\section*{The optimal EWMA weight when metrology samples every $m$-th run}

When metrology reads every $m$-th run instead of every run, the drift of a process has $m$ runs in which to accumulate between two readings, while each reading still carries the scatter of a single run. The steps below turn this statement into a formula for the best weight of an exponentially weighted moving-average (EWMA) controller, and into formulas for the mean-square deviation of the measured and the unmeasured runs.

\subsection*{Premises and conventions}

Runs are numbered by the integer $t$, measurements by the integer $k$, and $\mathrm{E}$ denotes the expectation.

\paragraph{Premise 1: the process.}
The deviation from target that run $t$ shows at metrology, or would show if it were measured, is
\begin{equation}
o_t = z_t + g\,u_t .
\label{eq:process}
\end{equation}
Here $u_t$ is the recipe setting, $g\neq 0$ is a known constant gain, and $z_t$ is the disturbance, the deviation that the run would show at zero setting. Metrology noise is counted as part of $z_t$, so all mean squares below refer to readings. The disturbance is independent of the settings and of the choice of runs to be measured.

\paragraph{Premise 2: the disturbance.}
The disturbance is an integrated moving average of order (1,1), written IMA(1,1), with the sign convention
\begin{equation}
z_t - z_{t-1} = a_t - q\,a_{t-1}, \qquad 0<q<1, \qquad w = 1-q .
\label{eq:ima}
\end{equation}
The shocks $a_t$, also called innovations, have zero mean and the constant variance $s^2>0$, and shocks of different runs are uncorrelated. No particular distribution is assumed for them.

\paragraph{Premise 3: the sampling.}
The runs $t=km$ are measured, where $m$ is a fixed positive integer. The reading of run $km$ is available before run $km+1$ starts. Since $g$ and the setting are known, each reading gives the disturbance of that run through Eq.~\eqref{eq:process}. The sampled disturbance and its differences are
\begin{equation}
y_k = z_{km}, \qquad d_k = y_k - y_{k-1} .
\label{eq:sampled}
\end{equation}
After measurement $k$ the controller forms a forecast $f_k$ of the disturbance and holds the setting $u=-f_k/g$ for the next $m$ runs. Their deviations are therefore forecast errors:
\begin{equation}
o_{km+j} = z_{km+j} - f_k, \qquad j=1,\dots,m .
\label{eq:deviation}
\end{equation}
The run with $j=m$ is the next measured run.

\paragraph{Premise 4: the controllers and the criterion.}
The controllers admitted are linear in the readings, and their forecast shifts by a constant when all values $y_k$ shift by that constant. We write them as the latest value plus a weighted sum of the differences seen so far,
\begin{equation}
f_k = y_k + \sum_{i=0}^{\infty} c_i\, d_{k-i}, \qquad \sum_{i=0}^{\infty}|c_i|<\infty ,
\label{eq:class}
\end{equation}
with constant coefficients $c_i$. The loop has been running since the remote past, so there is no start-up transient. A controller is called optimal if it minimises the mean-square deviation averaged over all runs, measured or not:
\begin{equation}
\bar V = \frac{1}{m}\sum_{j=1}^{m} V_j, \qquad V_j = \mathrm{E}\bigl[o_{km+j}^2\bigr].
\label{eq:criterion}
\end{equation}

The EWMA controller with weight $\lambda$ is updated once per measurement by the rule
\begin{equation}
f_k = f_{k-1} + \lambda\,(y_k - f_{k-1}) = f_{k-1} + \lambda\, o_{km} .
\label{eq:ewma}
\end{equation}
Subtracting $y_k$ gives $f_k-y_k=(1-\lambda)(f_{k-1}-y_{k-1}-d_k)$. Repeated substitution then leads to Eq.~\eqref{eq:class} with $c_i=-(1-\lambda)^{i+1}$. These coefficients are absolutely summable for $0<\lambda<2$, so in this range the EWMA belongs to the admitted class.

\subsection*{Step 1: the change of the disturbance over several runs}

Add Eq.~\eqref{eq:ima} over the $j$ runs that follow run $t$. On the left, the intermediate values of $z$ cancel. On the right, each intermediate shock appears twice, once with the coefficient $1$ and once with the coefficient $-q$, and so keeps the coefficient $w$:
\begin{equation}
z_{t+j} - z_t = a_{t+j} + w\sum_{i=1}^{j-1} a_{t+i} - q\,a_t .
\label{eq:jstep}
\end{equation}
For $j=1$ the sum is empty. A shock thus enters its own run in full, and the fraction $w$ of it stays in all later runs. Setting $t=(k-1)m$ and $j=m$ gives the difference between two successive sampled values:
\begin{equation}
d_k = a_{km} + w\sum_{i=1}^{m-1} a_{(k-1)m+i} - q\,a_{(k-1)m} .
\label{eq:diff}
\end{equation}

\subsection*{Step 2: the covariances of the sampled differences}

The differences $d_k$ have zero mean. Because the shocks are uncorrelated, the variance of $d_k$ is $s^2$ times the sum of the squared coefficients in Eq.~\eqref{eq:diff}. With $1+q^2-w^2=2q$, which follows from $w=1-q$, this is
\begin{equation}
\gamma_0 = \mathrm{E}[d_k^2] = s^2\bigl[1+(m-1)w^2+q^2\bigr] = s^2\,(m w^2+2q).
\label{eq:g0}
\end{equation}
Two neighbouring differences $d_k$ and $d_{k-1}$ have one shock in common, namely $a_{(k-1)m}$. Its coefficient is $-q$ in $d_k$ and $1$ in $d_{k-1}$. Differences that are two or more measurements apart have no shock in common. Hence
\begin{equation}
\gamma_1 = \mathrm{E}[d_k d_{k-1}] = -q\,s^2, \qquad \mathrm{E}[d_k d_{k-l}] = 0 \quad (l\ge 2).
\label{eq:g1}
\end{equation}
The sampling interval $m$ appears in $\gamma_0$ and is absent from $\gamma_1$.

To interpret the two terms of $\gamma_0$, consider a random walk with step variance $\sigma_{\mathrm d}^2$ per run, observed through white noise of variance $\sigma_{\mathrm n}^2$ that is uncorrelated with the walk. A difference over $m$ runs contains $m$ steps and two noise values, so its variance is $m\sigma_{\mathrm d}^2+2\sigma_{\mathrm n}^2$. Neighbouring differences share one noise value with opposite signs, so their covariance is $-\sigma_{\mathrm n}^2$. These expressions agree with Eqs.~\eqref{eq:g0} and \eqref{eq:g1} for
\begin{equation}
\sigma_{\mathrm d}^2 = w^2 s^2, \qquad \sigma_{\mathrm n}^2 = q\,s^2 .
\label{eq:components}
\end{equation}
We therefore call $w^2s^2$ the drift variance per run and $qs^2$ the scatter variance.

\subsection*{Step 3: the parameters of the sampled sequence}

An IMA(1,1) sequence with parameter $q_m$ and innovation variance $s_m^2$ has differences with the variance $s_m^2(1+q_m^2)$, the lag-one covariance $-q_m s_m^2$, and zero covariance at longer lags. We look for $|q_m|<1$ and $s_m^2>0$ such that
\begin{equation}
s_m^2\,(1+q_m^2) = \gamma_0, \qquad -q_m s_m^2 = \gamma_1 .
\label{eq:match}
\end{equation}
Define $w_m=1-q_m$. Adding twice the second condition to the first gives $s_m^2(1-q_m)^2=\gamma_0+2\gamma_1$. With Eqs.~\eqref{eq:g0} and \eqref{eq:g1}, the two conditions are then equivalent to
\begin{equation}
w_m^2\, s_m^2 = m\,w^2 s^2, \qquad q_m\, s_m^2 = q\,s^2 .
\label{eq:invariants}
\end{equation}
In the terms of Eq.~\eqref{eq:components}, sampling multiplies the drift variance per step by $m$ and leaves the scatter variance unchanged. The second relation requires $q_m>0$, so $w_m$ must lie between $0$ and $1$. Dividing the first relation by the second eliminates both variances:
\begin{equation}
\frac{w_m^2}{1-w_m} = m\,\frac{w^2}{1-w} \equiv \rho .
\label{eq:weight}
\end{equation}
The number $\rho=m\sigma_{\mathrm d}^2/\sigma_{\mathrm n}^2$ is the ratio of drift to scatter for one sampling interval. The second relation of Eq.~\eqref{eq:invariants} then fixes the variance:
\begin{equation}
s_m^2 = s^2\,\frac{1-w}{1-w_m} .
\label{eq:variance}
\end{equation}

The function $x^2/(1-x)$ has the derivative $x(2-x)/(1-x)^2$, which is positive for $0<x<1$, and it rises from zero to infinity over that interval. Equation~\eqref{eq:weight} therefore has one solution there, and no second one. It is the positive root of the quadratic $w_m^2+\rho\,w_m-\rho=0$:
\begin{equation}
w_m = \frac{\sqrt{\rho^2+4\rho}-\rho}{2} .
\label{eq:root}
\end{equation}
The other root is negative and would give $q_m>1$, outside the required range. For $m=1$ the solution is $w_1=w$, with $s_1=s$.

\subsection*{Step 4: the sampled sequence is IMA(1,1)}

So far the covariances have been matched. To show that $y_k$ obeys an equation of the form \eqref{eq:ima}, we construct its innovations. Define
\begin{equation}
b_k = \sum_{i=0}^{\infty} q_m^{\,i}\, d_{k-i} .
\label{eq:innov}
\end{equation}
The series converges in mean square, because $0<q_m<1$ and all $d_k$ have the same finite variance. Its mean is zero. In the combination $b_k-q_m b_{k-1}$ all terms cancel except $d_k$, so
\begin{equation}
y_k - y_{k-1} = b_k - q_m\, b_{k-1} .
\label{eq:imam}
\end{equation}

It remains to show that the $b_k$ are uncorrelated and have the variance $s_m^2$. Multiply Eq.~\eqref{eq:innov} by an earlier difference $d_{k-l}$, with $l\ge1$, and take the expectation. By Eq.~\eqref{eq:g1}, three terms contribute, those with $i=l-1$, $l$ and $l+1$. Inserting Eq.~\eqref{eq:match} gives
\begin{equation}
\begin{aligned}
\mathrm{E}[b_k d_{k-l}] &= q_m^{\,l-1}\bigl(\gamma_1+q_m\gamma_0+q_m^2\gamma_1\bigr)\\
&= q_m^{\,l-1}s_m^2\bigl(-q_m+q_m+q_m^3-q_m^3\bigr)=0 .
\end{aligned}
\label{eq:orth}
\end{equation}
Thus $b_k$ is uncorrelated with every earlier difference. Each earlier innovation is a sum of such differences, so $b_k$ is uncorrelated with every earlier innovation too. For the variance, write one factor of $b_k^2$ as $d_k+q_m b_{k-1}$ and use this last fact:
\begin{equation}
\mathrm{E}[b_k^2] = \mathrm{E}[b_k d_k] = \gamma_0+q_m\gamma_1 = s_m^2 .
\label{eq:bvar}
\end{equation}
Equations~\eqref{eq:imam}, \eqref{eq:orth} and \eqref{eq:bvar} establish that the sampled disturbance is IMA(1,1), with the parameter $q_m=1-w_m$ and the innovation variance $s_m^2$.

\subsection*{Step 5: the best forecast of the next measured run}

Take any controller of the class \eqref{eq:class}. By Eq.~\eqref{eq:imam}, its error at the next measured run is
\begin{equation}
y_{k+1}-f_k = d_{k+1}+y_k-f_k = b_{k+1} + \bigl(y_k-q_m b_k-f_k\bigr).
\label{eq:split}
\end{equation}
Both $y_k-f_k$ and $b_k$ are weighted sums of $d_k, d_{k-1},\dots$, so by Eq.~\eqref{eq:orth} the bracket is uncorrelated with $b_{k+1}$. The mean squares of the two parts therefore add:
\begin{equation}
V_m = s_m^2 + \mathrm{E}\bigl[(y_k-q_m b_k-f_k)^2\bigr] \ge s_m^2 .
\label{eq:bound}
\end{equation}
The lower bound is reached by the forecast $f_k=y_k-q_m b_k$, which makes the bracket vanish. For this forecast Eq.~\eqref{eq:split} says that the error at each measured run is the innovation itself, $y_k-f_{k-1}=b_k$. Substituting $y_k=f_{k-1}+b_k$ into the forecast gives
\begin{equation}
f_k = f_{k-1}+(1-q_m)\,b_k = f_{k-1}+w_m\,(y_k-f_{k-1}).
\label{eq:best}
\end{equation}
This is the EWMA rule \eqref{eq:ewma} with $\lambda=w_m$. Among all admitted controllers, it gives the smallest mean-square deviation on the measured runs, and that minimum is $s_m^2$.

\subsection*{Step 6: the same weight is optimal for the unmeasured runs}

The criterion \eqref{eq:criterion} also counts the $m-1$ runs between two measurements. Insert Eq.~\eqref{eq:jstep}, with $t=km$, into Eq.~\eqref{eq:deviation}:
\begin{equation}
o_{km+j} = \bigl(y_k-q\,a_{km}-f_k\bigr) + w\sum_{i=1}^{j-1}a_{km+i} + a_{km+j} .
\label{eq:between}
\end{equation}
By Eqs.~\eqref{eq:class} and \eqref{eq:diff}, the bracket is built from the shocks up to and including run $km$. The remaining terms are later shocks and are uncorrelated with it. Let $P$ be the mean square of the bracket; it depends on the controller and is the same for all $j$. Then
\begin{equation}
V_j = P + s^2\bigl[1+(j-1)w^2\bigr] = V_m-(m-j)\,w^2s^2 ,
\label{eq:vj}
\end{equation}
where the second form follows by subtracting the first form at $j=m$. The mean square grows by one drift variance with each run for which the setting is held. The average of $m-j$ over $j=1,\dots,m$ is $(m-1)/2$, so
\begin{equation}
\bar V = V_m-\frac{m-1}{2}\,w^2s^2 .
\label{eq:vbar}
\end{equation}
The subtracted term is the same for every controller. The controller that minimises $V_m$ consequently minimises $\bar V$, and each $V_j$ separately. For $m>1$, Eq.~\eqref{eq:vj} also shows that the measured run has the largest mean square of its group, since it is processed with the oldest correction.

\paragraph{Result.}
Under Premises 1 to 4, an IMA(1,1) disturbance with $0<q<1$, sampled every $m$ runs, is again IMA(1,1). The optimal controller is an EWMA whose weight $w_m$ obeys Eq.~\eqref{eq:weight}, where $w=1-q$ is the optimal weight when every run is measured. The innovation variance of the sampled sequence is given by Eq.~\eqref{eq:variance}, and it equals the mean-square deviation of the measured runs under that controller.

\subsection*{How the weight and the variance depend on $m$}

The ratio $\rho$ is proportional to $m$, and the left side of Eq.~\eqref{eq:weight} increases with $w_m$. Sparser sampling therefore raises the optimal weight, and by Eq.~\eqref{eq:variance} it raises $s_m$ as well. The first relation of Eq.~\eqref{eq:invariants} can be written $w_m=\sqrt m\,w\,s/s_m$. Since $s_m>s$ for $m>1$,
\begin{equation}
w<w_m<\sqrt m\,w \qquad (m>1).
\label{eq:bracket}
\end{equation}
Scaling the weight with the square root of the sampling interval thus overshoots the optimum. Equation~\eqref{eq:weight} also gives $1-w_m=w_m^2/\rho<1/\rho$. As $m$ grows without bound, $w_m$ tends to $1$ and the optimal forecast becomes the latest sampled value.

The smallest average mean square can be written directly in terms of the original parameters. From $q_m+w_m=1$ and Eq.~\eqref{eq:invariants} we have $s_m^2=qs^2+mw^2s^2/w_m$. Equation~\eqref{eq:root} gives $1/w_m=(\sqrt{\rho^2+4\rho}+\rho)/(2\rho)$. Inserting both into Eq.~\eqref{eq:vbar}, with $V_m=s_m^2$ and $\rho=mw^2/q$, yields
\begin{equation}
\bar V_{\min} = s^2\left[q+\frac{w^2}{2}+\frac{w}{2}\sqrt{m^2w^2+4mq}\,\right].
\label{eq:vmin}
\end{equation}
At $m=1$ the square root equals $2-w$ and $\bar V_{\min}=s^2$. The expression increases with $m$, so $\bar V_{\min}-s^2$ is the cost of sampling that remains after the best retuning.

\subsection*{The cost of a different weight}

Let the EWMA run with any weight $0<\lambda<2$, and write $e_k=y_k-f_{k-1}$ for the deviation of measured run $k$. Put $\phi=1-\lambda$. Equation~\eqref{eq:ewma} gives $y_k-f_k=\phi\,e_k$, and therefore $e_{k+1}=\phi\,e_k+d_{k+1}$. Since $|\phi|<1$, repeated substitution gives $e_k=\sum_{i\ge0}\phi^i d_{k-i}$. When Eq.~\eqref{eq:imam} is inserted, the innovation $b_{k-i}$ with $i\ge1$ collects the coefficient $\phi^{i-1}(\phi-q_m)$, and $\phi-q_m=w_m-\lambda$. Hence
\begin{equation}
e_k = b_k+(w_m-\lambda)\sum_{i=1}^{\infty}\phi^{\,i-1}b_{k-i} .
\label{eq:error}
\end{equation}
The innovations are uncorrelated, and the geometric series of the squared coefficients has the sum $1/(1-\phi^2)=1/[\lambda(2-\lambda)]$. The mean square on the measured runs is then
\begin{equation}
V_m(\lambda) = s_m^2\left[1+\frac{(\lambda-w_m)^2}{\lambda(2-\lambda)}\right]
= s^2\,\frac{m w^2+2q\lambda}{\lambda(2-\lambda)} .
\label{eq:cost}
\end{equation}
The second form follows from $\lambda(2-\lambda)+(\lambda-w_m)^2=w_m^2+2q_m\lambda$ and Eq.~\eqref{eq:invariants}. It displays the compromise behind the optimum: for $0<\lambda<1$, raising the weight lowers the drift term, proportional to $1/[\lambda(2-\lambda)]$, and raises the scatter term, proportional to $1/(2-\lambda)$. Equations~\eqref{eq:vj} and \eqref{eq:vbar} carry the result over to the unmeasured runs.

A mistuned weight also leaves a correlation in the readings. Summing the products of neighbouring coefficients in Eq.~\eqref{eq:error}, and using $w_m-\lambda=\phi-q_m$, gives
\begin{equation}
\begin{aligned}
\mathrm{E}[e_k e_{k-1}] &= s_m^2\left[(w_m-\lambda)+\frac{(w_m-\lambda)^2\phi}{1-\phi^2}\right]\\
&= s_m^2\,\frac{(w_m-\lambda)(1-\phi\,q_m)}{\lambda(2-\lambda)} .
\end{aligned}
\label{eq:lagone}
\end{equation}
The factor $1-\phi q_m$ is positive. Successive measured deviations are therefore positively correlated when the weight is too small, negatively correlated when it is too large, and uncorrelated at the optimum.

\subsection*{Illustration: scanner overlay measured on every tenth lot}

Consider a model scanner that exposes one layer on a single stream of lots and satisfies Premises 1 to 4. The controlled quantity is one translation term of the overlay, and a run is one lot. The disturbance has the assumed parameters $w=0.25$ and $s=0.8$~nm; all results below belong to this model. With every lot measured, the optimal weight is 0.25 and the root-mean-square (rms) overlay deviation is 0.8~nm. By Eq.~\eqref{eq:components}, the drift variance is 0.040~nm$^2$ per lot and the scatter variance is 0.48~nm$^2$.

Metrology is now reduced to one lot in $m=10$. Equations~\eqref{eq:weight} and \eqref{eq:root} give
\begin{equation}
\rho=0.833, \qquad w_m=0.587 .
\label{eq:numweight}
\end{equation}
The optimal weight rises by a factor of 2.35, whereas $\sqrt m=3.16$. By Eq.~\eqref{eq:variance}, the innovation variance becomes $s_m^2=1.16$~nm$^2$, so that $s_m=1.078$~nm.

The table compares four weights by means of Eqs.~\eqref{eq:cost}, \eqref{eq:vj} and \eqref{eq:vbar}. Its last three columns are rms overlay deviations in nm: for the first lot after an update, for the measured lot, and over all lots.

\begin{center}
\begin{tabular}{lcccc}
\hline
Choice of weight & $\lambda$ & $\sqrt{V_1}$ & $\sqrt{V_m}$ & $\sqrt{\bar V}$ \\
\hline
Unchanged, $w$ & 0.25 & 1.050 & 1.209 & 1.133 \\
Optimal, $w_m$ & 0.587 & 0.895 & 1.078 & 0.991 \\
Square-root scaling, $\sqrt m\,w$ & 0.791 & 0.923 & 1.101 & 1.016 \\
Full correction & 1 & 1.000 & 1.166 & 1.086 \\
\hline
\end{tabular}
\end{center}

Leaving the weight unchanged is the worst of the four choices. It raises the rms deviation over all lots from 0.8~nm to 1.133~nm, and by Eqs.~\eqref{eq:lagone} and \eqref{eq:cost} it leaves a correlation coefficient of 0.42 between successive overlay readings. Retuning to $w_m=0.587$ removes that correlation and lowers the rms deviation over all lots to 0.991~nm. This recovers 47\% of the mean square that was added by going to every tenth lot with the old weight. The remaining 0.342~nm$^2$ above $s^2$ is the cost of sampling given by Eq.~\eqref{eq:vmin}, which no controller of the admitted class can remove.

The minimum of the rms deviation over all lots moves to a larger weight and a higher level as sampling becomes sparser, as the figure shows with $\sqrt{\bar V}$ from Eqs.~\eqref{eq:cost} and \eqref{eq:vbar} plotted against $\lambda$ for four sampling intervals at $w=0.25$ and $s=0.8$~nm. On the curve for $m=10$, the unchanged weight $w$ lies on the steep side of the minimum at $w_m=0.587$, whereas $\sqrt m\,w=0.791$ overshoots on the shallow side and costs much less.

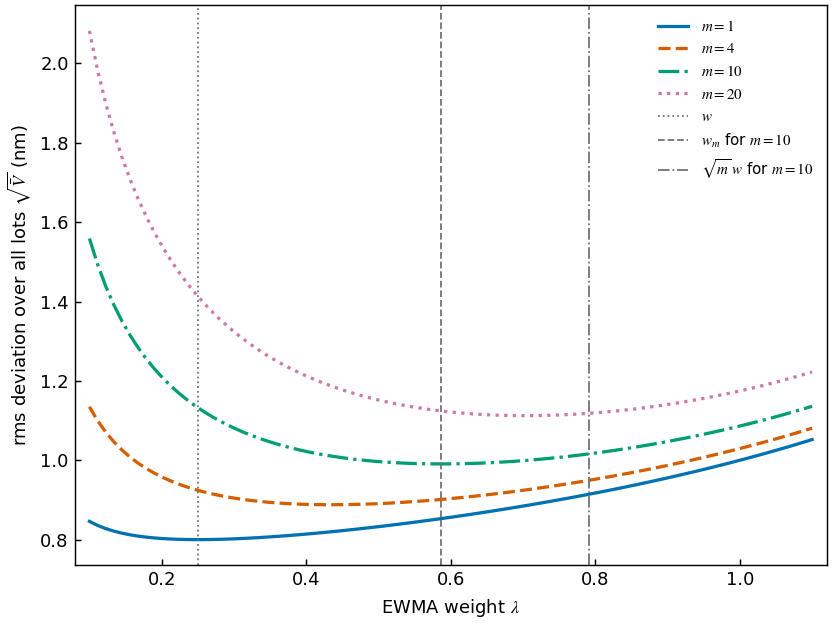

